# Steady-state surface composition of a sputtered binary alloy

A homogeneous alloy AB whose two species are sputtered with different yields at first emits them in proportions that differ from its own. The surface loses the species that is easier to remove, and this loss lowers the emission of that species. With no transport in the bulk, the steady state is the one in which the emitted flux has the bulk composition. The surface fractions then obey

$$\frac{c_A^s}{c_B^s}=\frac{c_A^b}{c_B^b}\,\frac{y_B}{y_A},$$

where the superscripts $s$ and $b$ mark surface and bulk, and $y_A$ and $y_B$ are the yields per unit surface fraction.

## 1. Conventions and premises

Compositions are atomic fractions, so $c_A+c_B=1$ at every depth. The index $i$ stands for A or B. The depth $x$ is measured from the current surface into the target, and the target is treated as a continuum in $x$. The surface fraction $c_i^s(t)=c_i(0,t)$ describes the material from which atoms are ejected. Its steady-state value is written $c_i^\infty$. Amounts of material are numbers of atoms per unit area.

**P1. Target.** The target is flat, laterally uniform and semi-infinite. Before bombardment it has the composition $c_A^b$, $c_B^b$ at every depth, and both fractions are nonzero. The number density of atoms $n$ is the same for all compositions and does not change under bombardment.

**P2. Beam.** From $t=0$ a constant flux of $J$ ions per unit target area and unit time arrives at fixed energy and angle. The fluence is $\Phi=Jt$. The ions are not retained in the target.

**P3. Emission.** Atoms leave the target by sputtering and by no other route, and none return. The partial yield $Y_i$, the mean number of atoms of species $i$ ejected per ion, is proportional to the surface fraction of that species:

$$Y_A=y_Ac_A^s,\qquad Y_B=y_Bc_B^s,\qquad Y=Y_A+Y_B. \tag{1}$$

$Y$ is the total yield, and $f_i=Y_i/Y$ is the fraction of species $i$ in the emitted flux, summed over all directions. The coefficients $y_A$ and $y_B$ are positive. They belong to the given alloy, ion, energy and angle, and they stay constant while the surface composition evolves.

**P4. No bulk transport.** Atoms may be rearranged within an altered layer $0\le x\le d$ of fixed thickness $d$, which travels with the surface. Below this layer the atoms do not move, and the material keeps the bulk composition until the layer reaches it.

**P5. Uniform layer.** The altered layer is mixed so that its composition is the surface composition throughout. This premise enters in Section 5, for the time dependence. Sections 2 to 4 rest on P1 to P4 and allow any profile within the layer.

## 2. The balance of atoms

Let $z(t)$ be the eroded depth, the distance from the original surface to the current one, and let $v=dz/dt$ be the recession speed. The amount of species $i$ in the altered layer is

$$N_i(t)=n\int_0^d c_i(x,t)\,dx,\qquad N_A+N_B=nd\equiv N. \tag{2}$$

The sum $N$ is constant because $n$ and $d$ are constant and the two fractions add to one.

To count atoms, choose a plane fixed in the bulk at a distance $L$ below the original surface, with $L>z+d$ during the whole time considered. Between the surface and this plane lie the altered layer and a slab of unaltered alloy of thickness $L-z-d$. The amount of species $i$ above the plane is therefore

$$M_i=N_i+nc_i^b\,(L-z-d).$$

By P4 no atom crosses the plane, and by P3 the surface emits $JY_i$ atoms of species $i$ per unit area and time. Hence $dM_i/dt=-JY_i$. Differentiating $M_i$ and rearranging gives

$$\frac{dN_i}{dt}=nvc_i^b-JY_i. \tag{3}$$

The first term is the supply of atoms to the layer as its lower boundary advances into the bulk. The second is the loss through the surface. The position $L$ of the plane has dropped out.

Add Eq. (3) for A and for B. The left side vanishes by Eq. (2), and $c_A^b+c_B^b=1$, so

$$v=\frac{JY}{n}. \tag{4}$$

The layer thus takes in one atom from the bulk for each atom that it emits. Insert Eq. (4) into Eq. (3) and divide by $J$ to change from time to fluence:

$$\frac{dN_A}{d\Phi}=c_A^bY-Y_A=c_A^bY_B-c_B^bY_A. \tag{5}$$

The second form follows from $Y=Y_A+Y_B$ and $1-c_A^b=c_B^b$. The first form can also be written $Y(c_A^b-f_A)$. The layer loses A while the emitted flux is richer in A than the bulk, and it gains A while the flux is poorer.

## 3. The steady state

### The emitted flux

In a steady state the composition profile, seen from the moving surface, does not change. Then $N_A$ is constant, and Eq. (5) gives

$$\frac{Y_A}{Y_B}=\frac{c_A^b}{c_B^b},\qquad\text{that is,}\qquad f_i=c_i^b. \tag{6}$$

The emitted flux has the bulk composition. This step uses the conservation of atoms and makes no use of the form of the partial yields in Eq. (1).

### The surface

Now insert Eq. (1) into Eq. (6). This gives $y_Ac_A^\infty/(y_Bc_B^\infty)=c_A^b/c_B^b$, and multiplication by $y_B/y_A$ gives the result

$$\boxed{\;\frac{c_A^\infty}{c_B^\infty}=\frac{c_A^b}{c_B^b}\,\frac{y_B}{y_A}\;} \tag{7}$$

The surface ratio differs from the bulk ratio by the inverse of the yield ratio. A species that is ejected twice as readily as its partner has its surface ratio halved, so that the product of availability and ease of ejection is in the bulk proportion.

To obtain the fractions themselves, put $c_B^\infty=1-c_A^\infty$ and clear the denominators:

$$c_B^by_A\,c_A^\infty=c_A^by_B\,(1-c_A^\infty).$$

This equation is linear in $c_A^\infty$ and has the single solution

$$c_A^\infty=\frac{c_A^by_B}{\lambda},\qquad c_B^\infty=\frac{c_B^by_A}{\lambda},\qquad \lambda\equiv c_A^by_B+c_B^by_A. \tag{8}$$

In $\lambda$ each bulk fraction multiplies the yield of the other species. Both terms are positive, so both surface fractions lie between 0 and 1. The ion flux $J$, the density $n$ and the thickness $d$ do not appear in Eq. (8).

### Why the long-time limit is this state

Let $Q_i=\int_0^\Phi Y_i\,d\Phi'$ be the amount of species $i$ emitted so far. By Eq. (4) the total is $Q=Q_A+Q_B=nz$. Integrate Eq. (5) from the initial value $N_A(0)=Nc_A^b$:

$$Q_A-c_A^bQ=Nc_A^b-N_A(\Phi). \tag{9}$$

Any excess of A in the emitted material has been drawn from the altered layer, which holds a finite amount. Since $0\le N_A\le N$, the right side lies between $-Nc_B^b$ and $Nc_A^b$. Division by $Q=nz$ gives

$$\left|\frac{Q_A}{Q}-c_A^b\right|\le\max(c_A^b,c_B^b)\,\frac{d}{z}. \tag{10}$$

The total yield is at least the smaller of $y_A$ and $y_B$, so $z$ grows without bound, and the accumulated emission tends to the bulk composition. The ratio $Q_A/Q$ is the average of $f_A$ over the eroded depth. If the surface composition tends to a limit, then $f_A$ does too, and its average tends to the same limit. By Eq. (10) that limit is $c_A^b$, and the limiting surface composition is therefore Eq. (8).

## 4. Consequences

### Direction and size of the shift

Define

$$\Delta\equiv c_A^bc_B^b\,(y_A-y_B).$$

From Eq. (8), $c_A^b-c_A^\infty=c_A^b(\lambda-y_B)/\lambda$, and $\lambda-y_B=c_B^b(y_A-y_B)$. The depletion of A at the surface is thus

$$\delta\equiv c_A^b-c_A^\infty=\frac{\Delta}{\lambda}. \tag{11}$$

It has the sign of $y_A-y_B$. The surface is depleted in the species with the larger coefficient and enriched in the other, and it keeps the bulk composition when the coefficients are equal.

With $r=y_A/y_B$ and $a=c_A^b$, Eq. (11) and its derivative at fixed $r$ read

$$\delta=\frac{(r-1)\,a(1-a)}{a+(1-a)r},\qquad \frac{\partial\delta}{\partial a}=\frac{(r-1)\,[r(1-a)^2-a^2]}{[a+(1-a)r]^2}.$$

The shift vanishes as $a$ tends to 0 or 1. For $r\ne1$ the derivative has one zero between these ends, at $a=\sqrt r/(1+\sqrt r)$. Inserting this value gives the largest shift that a given yield ratio can produce:

$$|\delta|_{\max}=\frac{|\sqrt r-1|}{\sqrt r+1}. \tag{12}$$

The steady surface fraction of A lies below the bulk fraction for $r>1$ and above it for $r<1$, and the gap closes as the target approaches either pure element. Each curve shows $c_A^\infty$ from Eq. (8) against $c_A^b$ at a fixed yield ratio $r=y_A/y_B$, and its vertical distance from the diagonal $r=1$ is $|\delta|$. For $r=4$ this distance is largest at $c_A^b=2/3$, where it reaches the value $1/3$ given by Eq. (12).

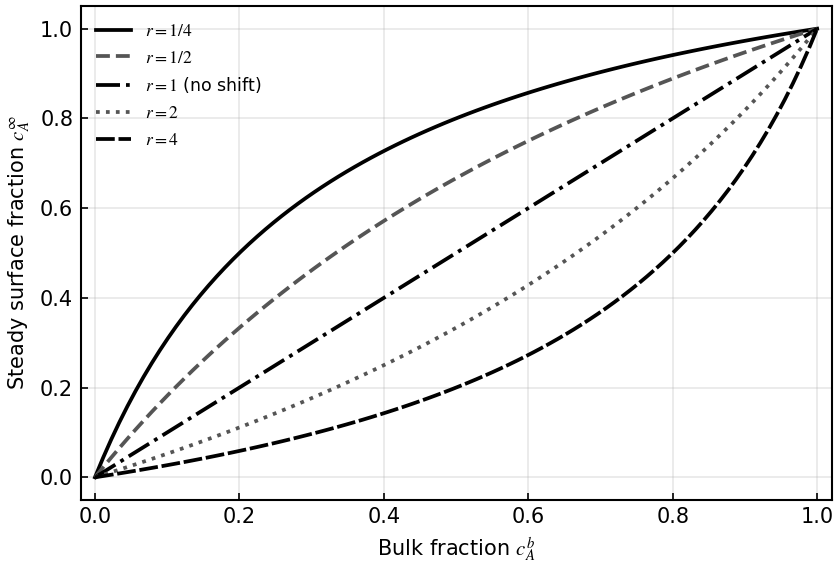

### Total yield

At the start the surface has the bulk composition, so the total yield is the arithmetic mean of the two coefficients weighted with the bulk fractions:

$$Y_0=c_A^by_A+c_B^by_B.$$

In the steady state, Eqs. (1) and (8) give $Y_\infty=y_Ay_B(c_A^b+c_B^b)/\lambda$, or

$$Y_\infty=\frac{y_Ay_B}{\lambda},\qquad \frac{1}{Y_\infty}=\frac{c_A^b}{y_A}+\frac{c_B^b}{y_B}. \tag{13}$$

The steady total yield is the harmonic mean with the same weights, and the steady recession speed is $v_\infty=JY_\infty/n$. Because $Y=y_B+(y_A-y_B)c_A^s$ is linear in the surface fraction, the difference between the two means follows from Eq. (11):

$$Y_0-Y_\infty=(y_A-y_B)\,\delta=\frac{c_A^bc_B^b\,(y_A-y_B)^2}{\lambda}\ge0. \tag{14}$$

For unequal coefficients the target erodes more slowly in the steady state than at the start, whichever species is the easier to remove.

### Coefficients from a known steady state

Equation (6) states that $y_ic_i^\infty=c_i^bY_\infty$, so

$$y_i=Y_\infty\,\frac{c_i^b}{c_i^\infty}.$$

The bulk and surface compositions fix the ratio $y_A/y_B$, and the total yield then fixes each coefficient. The composition of the steady flux carries no information on that ratio, since it equals the bulk composition for every pair of coefficients.

### Composition of a deposited film

Suppose that a fixed fraction $s_i$ of the emitted atoms of species $i$ reaches a substrate and stays there. The film grows with the atomic ratio $s_AY_A/(s_BY_B)$, which in the steady state is $(s_A/s_B)(c_A^b/c_B^b)$. The sputtering coefficients have cancelled. The film has the bulk composition of the target if $s_A=s_B$, although the target surface has the different composition of Eq. (8).

## 5. Approach to the steady state

### Surface composition

Add premise P5 and write $c=c_A^s$, so that $N_A=Nc$. Equations (1) and (5) become

$$N\frac{dc}{d\Phi}=c_A^by_B(1-c)-c_B^by_Ac=-\lambda\,(c-c_A^\infty). \tag{15}$$

The last step collects the terms in $c$ and uses $c_A^by_B=\lambda c_A^\infty$ from Eq. (8). The rate coefficient $\lambda$ combines two effects. A unit rise in $c$ raises the loss of A per ion by $y_A$. It also changes the recession speed, and with it the supply of A per ion by $c_A^b(y_A-y_B)$. The loss minus the supply is $y_A-c_A^b(y_A-y_B)=\lambda$.

Equation (15) is linear with constant coefficients. With $c(0)=c_A^b$ its solution is

$$c(\Phi)=c_A^\infty+\delta\,e^{-\Phi/\Phi_0},\qquad \Phi_0=\frac{nd}{\lambda}. \tag{16}$$

Since $\lambda>0$, the surface approaches Eq. (8) monotonically, and a disturbance of the steady state decays at the same rate. The relaxation time is $\tau=\Phi_0/J$. Doubling the ion flux halves this time and leaves both $\Phi_0$ and the final composition unchanged.

### Yield and eroded depth

Write $u=e^{-\Phi/\Phi_0}$, which falls from 1 to 0. The total yield is linear in $c$, so Eqs. (14) and (16) give

$$Y=Y_\infty+(Y_0-Y_\infty)\,u. \tag{17}$$

By Eq. (4), $dz/d\Phi=Y/n$. Integration from $z(0)=0$ gives

$$z=\frac{Y_\infty\Phi+(Y_0-Y_\infty)\,\Phi_0\,(1-u)}{n}. \tag{18}$$

### Composition of the flux

By Eqs. (5) and (16), $Y_A-c_A^bY=-N\,dc/d\Phi=\lambda\delta u=\Delta u$. Dividing by Eq. (17) gives

$$f_A-c_A^b=\frac{\Delta\,u}{Y_\infty+(Y_0-Y_\infty)\,u}. \tag{19}$$

The deviation starts at $\Delta/Y_0$. The derivative of its magnitude with respect to $u$ is $|\Delta|Y_\infty/Y^2$, which is positive for $\Delta\ne0$, so the deviation shrinks monotonically as the fluence grows.

Choose a tolerance $\varepsilon$ with $0<\varepsilon<|\Delta|/Y_0$. Setting $|f_A-c_A^b|=\varepsilon$ in Eq. (19) gives $u\,[\,|\Delta|-\varepsilon(Y_0-Y_\infty)]=\varepsilon Y_\infty$. The flux therefore stays within the tolerance from the fluence

$$\Phi_\varepsilon=\Phi_0\ln\frac{|\Delta|-\varepsilon\,(Y_0-Y_\infty)}{\varepsilon\,Y_\infty} \tag{20}$$

onward. This is the conditioning fluence of a fresh target for that tolerance.

The excess of A emitted up to a given fluence follows from Eqs. (9) and (16):

$$Q_A-c_A^bQ=N\delta\,(1-u). \tag{21}$$

It tends to $N\delta$, the amount of A missing from the steady altered layer.

## 6. Which premises the result needs

### A graded layer

Replace P5 by interdiffusion according to Fick's law, with a coefficient $D(x)$ that depends on the depth below the current surface. The diffusive fluxes of A and B are equal and opposite, so the density stays uniform and Eq. (4) still holds. Seen from the surface, the material moves outward at speed $v$. The flux of A in this frame, counted positive into the target, is

$$\Gamma=-nvc_A-nD\,\frac{\partial c_A}{\partial x}.$$

Conservation of atoms requires $n\,\partial c_A/\partial t=-\partial\Gamma/\partial x$, so in a steady state $\Gamma$ is the same at every depth. Deep in the target the composition is that of the bulk and the diffusive flux vanishes, which gives $\Gamma=-nvc_A^b$. At the surface $\Gamma=-JY_A$. Equating the two and using Eq. (4) gives $Y_A=c_A^bY$. This is Eq. (6), so Eqs. (7), (8) and (13) follow whatever the function $D(x)$ is.

The same constant flux determines the profile. Setting $\Gamma=-nv_\infty c_A^b$ gives $D\,dc_A/dx=-v_\infty(c_A-c_A^b)$. Separation of variables over the region where $D>0$, with $c_A(0)=c_A^\infty$, gives

$$c_A(x)=c_A^b-\delta\,\exp\left(-\int_0^x\frac{v_\infty\,dx'}{D(x')}\right). \tag{22}$$

Take first $D=D_0(1-x/d)$ within the layer and $D=0$ below it, which satisfies P4. The integral is $-p\ln(1-x/d)$ with $p=v_\infty d/D_0$, so

$$c_A(x)=c_A^b-\delta\,(1-x/d)^p,\qquad 0\le x<d.$$

The amount of A missing from the layer is $n\int_0^d(c_A^b-c_A)\,dx=N\delta/(1+p)$. In the limit of fast mixing, $p\to0$, the profile becomes the uniform layer of P5 and the missing amount becomes $N\delta$.

Take next a constant $D$ at all depths, which replaces P4 by the condition that $c_A\to c_A^b$ as $x\to\infty$. Equation (22) becomes $c_A=c_A^b-\delta\,e^{-x/\ell}$ with $\ell=D/v_\infty$, and the missing amount is $n\ell\delta$. In both cases the transport sets the depth and shape of the depleted zone, while the yield ratio and the bulk composition set its surface value.

### Coefficients that depend on composition

Keep P1, P2, P4 and P5, but let $y_A(c)$ and $y_B(c)$ be positive continuous functions of the surface fraction on $0\le c\le1$. The first equality in Eq. (15) still holds. Its right side is positive at $c=0$ and negative at $c=1$, so by the intermediate value theorem at least one steady state exists. Each steady state satisfies Eq. (7) with the coefficients evaluated at its own surface composition, which makes Eq. (7) an implicit equation. The solution is unique if the flux ratio $c\,y_A(c)/[(1-c)\,y_B(c)]$ increases strictly with $c$.

### Range of validity

Equation (6) holds in a steady state of a flat, laterally uniform, receding target that is fed from below with material of bulk composition and loses atoms by sputtering alone, with none returning. Equation (7) needs in addition the partial yields of Eq. (1). The explicit fractions of Eq. (8) need constant coefficients, and the time dependence in Eqs. (15) to (21) needs all of P1 to P5.

## 7. Numerical illustration: a Ti-W barrier target

A Ti-W target with a titanium mass fraction $w$ = 0.1 is bombarded at normal incidence by 600 eV Ar⁺ ions at an ion current density $j$ = 10 mA/cm². Let A be Ti and B be W, with the given atomic masses $m_{\rm Ti}$ = 47.867 amu and $m_{\rm W}$ = 183.84 amu. The target is modelled as a homogeneous alloy that obeys P1 to P5, with four assumed parameters:

| Assumed parameter | Value |
|---|---|
| Ti yield per unit surface fraction, $y_{\rm Ti}$ | 0.8 |
| W yield per unit surface fraction, $y_{\rm W}$ | 0.5 |
| Number density, $n$ | 6.0 × 10²² cm⁻³ |
| Thickness of the altered layer, $d$ | 2 nm |

The ion energy and angle enter through the two assumed yields. The results below, including the direction of the enrichment, are those of this model.

**Bulk composition.** Dividing each mass fraction by the atomic mass gives numbers proportional to the numbers of atoms, so

$$c_{\rm Ti}^b=\frac{w/m_{\rm Ti}}{w/m_{\rm Ti}+(1-w)/m_{\rm W}}.$$

The bulk Ti fraction is 0.299, and the bulk atomic ratio Ti/W is 0.427.

**Steady surface.** The yield ratio $y_{\rm W}/y_{\rm Ti}$ is 0.625, so Eq. (7) gives a surface ratio Ti/W of 0.267. With $\lambda$ = 0.710, Eq. (8) gives a surface Ti fraction of 0.211 and a surface W fraction of 0.789. The Ti depletion is $\delta$ = 0.0885, below the maximum of 0.117 that Eq. (12) allows for this yield ratio.

**Steady flux.** The partial yields of Eq. (1) are 0.168 for Ti and 0.395 for W. Their ratio is 0.427, which is the bulk ratio, as Eq. (6) requires. The total yield has fallen from $Y_0$ = 0.590 to $Y_\infty$ = 0.563.

**Scales.** The ions are singly charged, so with the elementary charge $e$ the ion flux is $J=j/e$ = 6.24 × 10¹⁶ cm⁻² s⁻¹. The steady recession speed is 5.86 nm/s. The altered layer holds $N$ = 1.20 × 10¹⁶ atoms per cm². Equation (16) gives $\Phi_0$ = 1.69 × 10¹⁶ ions per cm² and a relaxation time $\tau$ = 0.271 s.

**Transient.** Equations (16) to (19) give the following course:

| $\Phi/\Phi_0$ | Time (s) | Eroded depth (nm) | Ti fraction at the surface | Ti fraction in the flux | Total yield |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 0.299 | 0.406 | 0.590 |
| 1 | 0.271 | 1.63 | 0.243 | 0.339 | 0.573 |
| 2 | 0.541 | 3.24 | 0.223 | 0.314 | 0.567 |
| 4 | 1.08 | 6.42 | 0.212 | 0.301 | 0.564 |
| $\infty$ | $\infty$ | $\infty$ | 0.211 | 0.299 | 0.563 |

At the start the surface has the bulk composition and the flux is rich in Ti. In the steady state the flux has the bulk composition and the surface is rich in W.

**Conditioning.** For a tolerance $\varepsilon$ = 0.001 on the Ti fraction of the flux, Eq. (20) gives $\Phi_\varepsilon$ = 7.97 × 10¹⁶ ions per cm². This takes 1.28 s and, by Eq. (18), removes 7.55 nm of the target. By Eq. (21), the Ti fraction of all the material emitted up to that moment exceeds the bulk value by 0.0232, within the bound of 0.186 from Eq. (10). Over the whole transient the model target emits an excess of 1.06 × 10¹⁵ Ti atoms per cm², and the loss of these atoms from the altered layer lowers its Ti fraction from 0.299 to 0.211.